# Trap parameters from determinant and permanent norms: three ⁶Li atoms in overlapping microtraps

## Problem

Three ⁶Li atoms, identical fermions of mass $m$ = 6.015 amu in one common spin state, occupy three overlapping microtraps. The trap centres lie in one plane at $\mathbf R_1=(-L/2,0)$, $\mathbf R_2=(L/2,0)$ and $\mathbf R_3=(0,h)$. The distance $L$ = 1200 nm is taken as free of error, and the offset $h\ge0$ is unknown. As a model, each trap is assigned the orbital

$$\varphi_j(\mathbf r)=\frac{1}{\sqrt\pi\,\ell}\exp\!\left(-\frac{|\boldsymbol\rho-\mathbf R_j|^2}{2\ell^2}\right)\chi(z),\qquad \ell=\sqrt{\frac{\hbar}{m\omega}} .$$

Here $\boldsymbol\rho$ is the position in the plane and $\chi$ is a normalised axial function common to all traps. The Gaussian is the ground state of a harmonic well whose frequency $f=\omega/2\pi$ is unknown and the same for the three traps.

For any $N\ge2$ normalised orbitals, define the Gram matrix $S_{jk}=\langle\varphi_j|\varphi_k\rangle$ and the functions

$$\Psi^\eta=\frac1{\sqrt{N!}}\sum_\tau \eta^{p(\tau)}\prod_{j=1}^N\varphi_{\tau(j)}(\mathbf r_j),\qquad \eta=\pm1, \tag{1}$$

where $\tau$ runs over all permutations and $p(\tau)$ is 0 for even and 1 for odd ones. The Slater determinant $\Psi^-$ describes the atoms. The permanent $\Psi^+$ is an auxiliary function built from the same orbitals.

The following values, of the kind a numerical integration yields, were made up for the exercise. Their errors are independent standard uncertainties.

| Squared norm | Traps | Value |
|---|---|---|
| $D$, determinant | 1, 2, 3 | 0.448 ± 0.002 |
| $P$, permanent | 1, 2, 3 | 1.781 ± 0.004 |
| $D_2$, determinant | 1, 2 | 0.97 ± 0.02 |

**(a)** Express the squared norms through $S$.

**(b)** Prove $0\le\det S\le1\le\operatorname{per}S\le N!$ and find the cases of equality. Test the data, and also a second run that reports $D'$ = 0.615 and $P'$ = 0.962 with the same uncertainties.

**(c)** Express $D$ and $P$ through the parameters of the model.

**(d)** Infer $f$ and $h$.

**(e)** Derive their uncertainties and their correlation.

**(f)** Find the occupation of $\varphi_3$ in the state of the two atoms in traps 1 and 2, with its uncertainty.

## Solution

### (a) The norms

Inserting (1) into the scalar product gives a double sum,

$$\langle\Psi^\eta|\Psi^\eta\rangle=\frac1{N!}\sum_{\tau,\tau'}\eta^{p(\tau)+p(\tau')}\prod_j S_{\tau(j)\,\tau'(j)} .$$

Each term depends on the two permutations through $\mu=\tau'\tau^{-1}$ alone, and each $\mu$ occurs $N!$ times. Hence

$$\langle\Psi^\eta|\Psi^\eta\rangle=\sum_\mu\eta^{p(\mu)}\prod_kS_{k\,\mu(k)}=\begin{cases}\det S,&\eta=-1,\\ \operatorname{per}S,&\eta=+1.\end{cases} \tag{2}$$

The data are therefore $D=\det S$ and $P=\operatorname{per}S$, and $D_2$ is the determinant of the upper left $2\times2$ block of $S$.

### (b) The bounds

Let $c_j^\dagger$ create a particle in $\varphi_j$, a fermion for $\eta=-1$ and a boson for $\eta=+1$. Then

$$c_jc_k^\dagger-\eta\,c_k^\dagger c_j=S_{jk},\qquad c_j|0\rangle=0 .$$

Up to an overall sign, the vector $|\Psi_k\rangle=c_k^\dagger\cdots c_1^\dagger|0\rangle$ represents the function (1) for the first $k$ orbitals. Call its squared norm $G_k$, so that $G_1=1$. Since $S_{kk}=1$, adding one particle gives

$$G_k=\langle\Psi_{k-1}|c_kc_k^\dagger|\Psi_{k-1}\rangle=G_{k-1}\,(1+\eta\,n_k^\eta),\qquad n_k^\eta=\frac{\|c_k\Psi_{k-1}\|^2}{G_{k-1}} . \tag{3}$$

The number $n_k^\eta$ is the mean occupation of $\varphi_k$ before the $k$-th particle is added. If some $G_{k-1}$ vanishes, that vector and all later ones are zero, so $G_N=0$. Otherwise (3) gives

$$\det S=\prod_{k=2}^N(1-n_k^-),\qquad \operatorname{per}S=\prod_{k=2}^N(1+n_k^+).$$

The normalised orbital $\varphi_k$ can be completed to an orthonormal basis, in which $c_k^\dagger c_k$ is an occupation-number operator. Its eigenvalues are 0 and 1 for fermions, and $0,1,\dots,k-1$ in the space of $k-1$ bosons. A mean value lies between the extreme eigenvalues. Each fermionic factor thus lies between 0 and 1, and the $k$-th bosonic factor lies between 1 and $k$. Multiplying the factors yields

$$\boxed{0\le\det S\le1\le\operatorname{per}S\le N!} \tag{4}$$

The inequality $\det S\le1$ is Hadamard's, and $\operatorname{per}S\ge1$ is Marcus's. The proof used nothing about the orbitals except their normalisation.

**Equality with 1.** Either of the conditions $\det S=1$ and $\operatorname{per}S=1$ forces all the corresponding $n_k^\eta$ to vanish. Suppose that the first $k-1$ orbitals are orthonormal, which is true for $k=2$. Then $c_k|\Psi_{k-1}\rangle$ is a sum of orthonormal vectors, each with one orbital $j$ removed and with coefficient $\pm S_{kj}$, so

$$n_k^\eta=\sum_{j<k}|S_{kj}|^2 .$$

This vanishes if and only if $\varphi_k$ is orthogonal to its predecessors. By induction all the orbitals are orthogonal. Conversely, orthogonal orbitals make $S$ the unit matrix, whose determinant and permanent are both 1.

**Equality with $N!$.** This requires $n_k^+=k-1$ for every $k$. If the first $k-1$ orbitals are parallel, that is, equal up to phases, all $k-1$ bosons occupy $\varphi_1$ and $n_k^+=(k-1)|S_{k1}|^2$. The condition becomes $|S_{k1}|=1$, which by the Cauchy–Schwarz inequality means that $\varphi_k$ is parallel to $\varphi_1$. Thus $\operatorname{per}S=N!$ if and only if all the orbitals are parallel.

**Equality with 0.** For any column of coefficients $x_j$ one has $x^\dagger Sx=\|\sum_jx_j\varphi_j\|^2$. The matrix $S$ therefore has a null vector, and $\det S=0$, if and only if the orbitals are linearly dependent.

**Test of the data.** For $N=3$ the upper bound is 6. The tabulated values satisfy $0<D<1<P<6$, so they are compatible with linearly independent, non-orthogonal orbitals. In the second run $D'$ is allowed, but $P'$ lies 9.5 standard uncertainties below Marcus's bound. No three normalised orbitals of any shape have this permanent, and the run is rejected.

### (c) The norms in the model

Let two centres be a distance $d$ apart, with midpoint $\mathbf M$. Then

$$|\boldsymbol\rho-\mathbf R_j|^2+|\boldsymbol\rho-\mathbf R_k|^2=2|\boldsymbol\rho-\mathbf M|^2+\tfrac12d^2 .$$

The Gaussian integral about $\mathbf M$ cancels the prefactor $1/\pi\ell^2$, and the axial integral is 1. This leaves $S_{jk}=\exp(-d^2/4\ell^2)$. Define $w=S_{12}$ and $y=S_{13}^2=S_{23}^2$, so that

$$w=e^{-A},\quad A=\frac{L^2}{4\ell^2};\qquad y=e^{-B},\quad B=\frac{L^2/4+h^2}{2\ell^2}. \tag{5}$$

In (2) the identity contributes 1. The three transpositions, which are odd, contribute $w^2$, $y$ and $y$. The two cyclic permutations, which are even, contribute $yw$ each. Therefore

$$D=1-(2y+w^2)+2yw,\qquad P=1+(2y+w^2)+2yw,\qquad D_2=1-w^2. \tag{6}$$

### (d) Inversion

The difference and the sum of $P$ and $D$ separate the odd permutations from the even ones:

$$Q\equiv\frac{P-D}{2}=2y+w^2,\qquad T\equiv\frac{P+D-2}{4}=yw. \tag{7}$$

The data give $Q$ = 0.6665 and $T$ = 0.05725. Substituting $y=T/w$ into $Q$ produces the cubic

$$w^3-Qw+2T=0 .$$

With $w=2\sqrt{Q/3}\,\cos\theta$ and $4\cos^3\theta-3\cos\theta=\cos3\theta$, it becomes

$$\cos3\theta=-\kappa,\qquad \kappa=T\,(3/Q)^{3/2}.$$

The inequality of the arithmetic and geometric means, applied to $y$, $y$ and $w^2$, gives $T^{2/3}\le Q/3$. The model thus requires $0<\kappa\le1$ in addition to (4), and the data meet this with $\kappa$ = 0.547. The cubic has two positive roots,

$$w_\pm=2\sqrt{Q/3}\,\cos\frac{\pi\mp\arccos\kappa}{3},\qquad w_-\le\sqrt{Q/3}\le w_+ . \tag{8}$$

The three roots sum to zero, so the third is negative and cannot be an overlap of the form (5).

For each positive root, set $A=-\ln w$ and $B=-\ln(T/w)$. Solving (5) for the parameters gives

$$\ell=\frac{L}{2\sqrt A},\qquad f=\frac{2\hbar A}{\pi mL^2},\qquad h=L\sqrt{\frac{B}{2A}-\frac14}. \tag{9}$$

A root is admissible if $A>0$ and $B\ge A/2$. Both roots satisfy these conditions.

| Quantity | Root $w_-$ | Root $w_+$ |
|---|---|---|
| $w$ | 0.1806 | 0.7109 |
| $y$ | 0.3169 | 0.0805 |
| $\ell$ in nm | 459 | 1030 |
| $f$ in kHz | 7.99 | 1.59 |
| $h$ in nm | 351 | 2230 |
| predicted $D_2$ | 0.967 | 0.495 |

Both parameter sets reproduce $D$ and $P$, so the third datum has to decide. The prediction of $w_-$ differs from the given $D_2$ by 0.13 times its uncertainty, and that of $w_+$ by 24 times. **The root $w_-$ is selected**, and $w$ denotes it from here on.

The overlaps allowed by $D$ = 0.448 are compared with those allowed by $P$ = 1.781 in the figure, where each of the first two relations in (6) is solved for $y$ with $w$ left free. The two curves cross at $w_-$ = 0.181 and $w_+$ = 0.711, on opposite sides of the parabola $y=w^2$ on which the traps form an equilateral triangle. The vertical line marks the overlap $\sqrt{1-D_2}$ = 0.17 given by the third datum and passes close to the crossing at $w_-$.

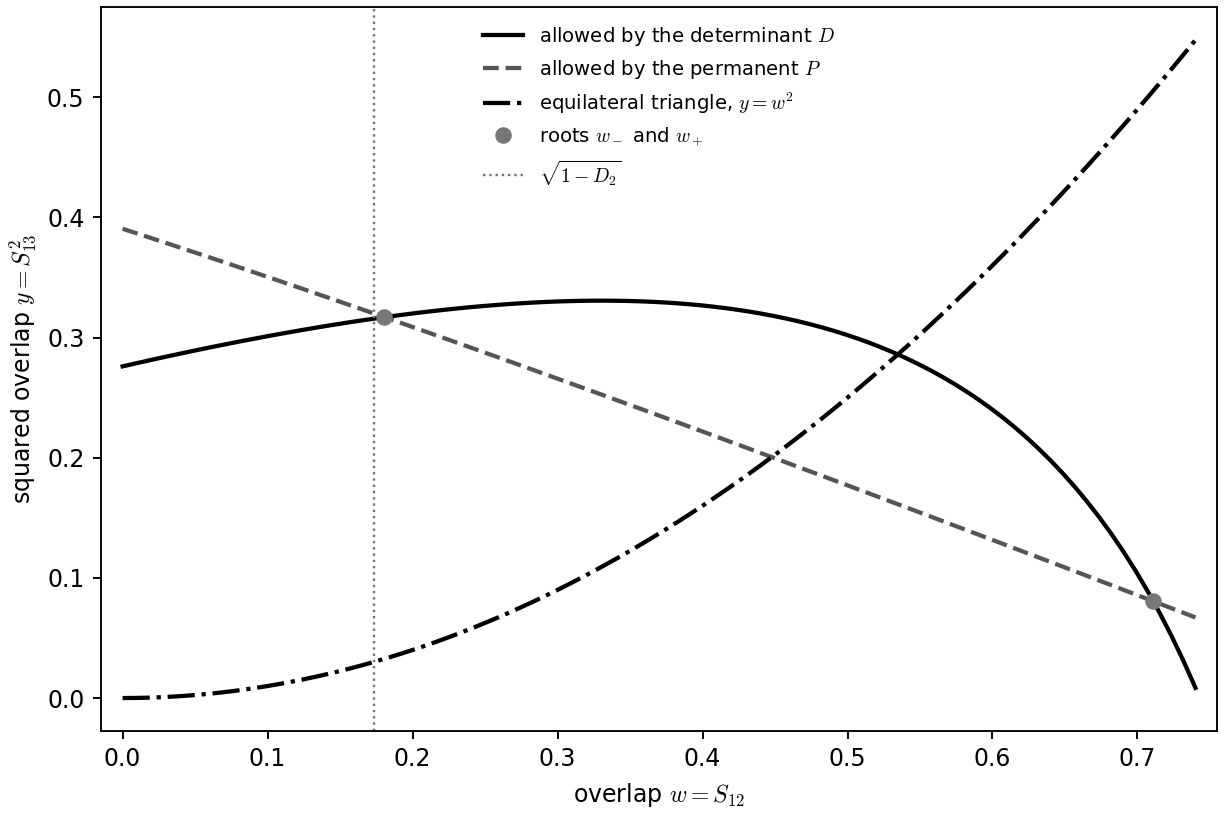

### (e) Propagation of the errors

The propagation is carried out to first order in the errors $\delta D$ and $\delta P$. Differentiating (7) gives

$$\tfrac12(\delta P-\delta D)=2\,\delta y+2w\,\delta w,\qquad \tfrac14(\delta P+\delta D)=w\,\delta y+y\,\delta w .$$

For $y\ne w^2$ this linear system has the solution

$$\delta w=\frac{(1+w)\,\delta D+(1-w)\,\delta P}{4(y-w^2)},\qquad \delta y=\frac{-(y+w)\,\delta D+(y-w)\,\delta P}{4(y-w^2)}. \tag{10}$$

Since $\delta A=-\delta w/w$ and $\delta B=-\delta y/y$, differentiating (9) gives, for $h>0$,

$$\delta f=-\frac{f}{A}\,\frac{\delta w}{w},\qquad \delta h=\frac{L^2}{4hA}\left(\frac BA\,\frac{\delta w}{w}-\frac{\delta y}{y}\right). \tag{11}$$

The errors $\delta w$ and $\delta y$ come from the same two data and are correlated. Equation (10) is therefore inserted into (11) before any squares are added. The result has the form $\delta f=f_D\,\delta D+f_P\,\delta P$ and $\delta h=h_D\,\delta D+h_P\,\delta P$, with these coefficients:

| Quantity | Coefficient of $\delta D$ | Coefficient of $\delta P$ |
|---|---|---|
| $w$ | 1.04 | 0.720 |
| $y$ | −0.438 | 0.120 |
| $f$ in kHz | −26.8 | −18.6 |
| $h$ in nm | 3140 | 1380 |

For independent errors with standard uncertainties $\sigma_D$ and $\sigma_P$, the mean of $\delta D\,\delta P$ is zero. The variances and the correlation coefficient $r$ are then

$$\sigma_f^2=f_D^2\sigma_D^2+f_P^2\sigma_P^2,\qquad \sigma_h^2=h_D^2\sigma_D^2+h_P^2\sigma_P^2,\qquad r=\frac{f_Dh_D\sigma_D^2+f_Ph_P\sigma_P^2}{\sigma_f\,\sigma_h}.$$

The parameters of the model are

**$f$ = (7.99 ± 0.09) kHz and $h$ = (351 ± 8) nm, with $r$ = -0.97.**

The correlation is negative because an increase of either datum lowers $f$ and raises $h$. The relative uncertainties, 1.1 % for $f$ and 2.4 % for $h$, exceed those of both $D$ and $P$.

**Check of the linearisation.** Raise $D$ and $P$ by one standard uncertainty each and repeat the full inversion (7)–(9). This shifts $f$ by −0.127 kHz and $h$ by 11.7 nm. The linear formulas give −0.128 kHz and 11.8 nm.

**Weight of the third datum.** Equation (10) gives $\sigma_w$ = 0.0036. From $D_2=1-w^2$ alone the uncertainty of $w$ would be $\sigma_{D_2}/2w$ = 0.055, more than ten times as large. The datum $D_2$ has been used to choose the root and does not enter the quoted values.

**Singular geometry.** The denominator in (10) vanishes at $y=w^2$. There the three overlaps are equal, the traps form an equilateral triangle with $h=\sqrt3\,L/2$, and $\kappa=1$. Expanding (8) to leading order in $1-\kappa$ gives

$$w_\pm\simeq\sqrt{Q/3}\left[1\pm\sqrt{\tfrac23(1-\kappa)}\right].$$

At this geometry the two roots merge, and an error that lowers $\kappa$ splits them in proportion to its square root. The linear formula (10) accordingly requires $1-\kappa$ to be large compared with the error of $\kappa$. From $\delta\kappa/\kappa=\delta T/T-\tfrac32\,\delta Q/Q$ and (7), the present data have $\sigma_\kappa$ = 0.009, against $1-\kappa$ = 0.453.

### (f) Occupation of the third orbital

The determinant in (6) factorises as

$$D=(1-w^2)\left(1-\frac{2y}{1+w}\right).$$

The first factor is $G_2$, so comparison with (3) identifies

$$n_3^-=\frac{2y}{1+w},\qquad \delta n_3^-=\frac{2\,\delta y}{1+w}-\frac{2y\,\delta w}{(1+w)^2}.$$

Inserting (10) and adding the contributions of $\delta D$ and $\delta P$ in quadrature gives **$n_3^-$ = 0.537 ± 0.002**.

Because the occupation has the eigenvalues 0 and 1, this is the probability that $\varphi_3$ is already occupied in the normalised state of the two atoms in traps 1 and 2. Creating the third atom removes that component of the state and multiplies the squared norm by $1-n_3^-$ = 0.463.

For the permanent, (6) gives $P=(1+w^2)(1+n_3^+)$ with

$$n_3^+=\frac{2y(1+w)}{1+w^2},$$

so the same step multiplies the squared norm by $1+n_3^+$ = 1.725. The fermionic factor lies between 0 and 1 and the bosonic factor between 1 and 3, as the proof of (4) requires.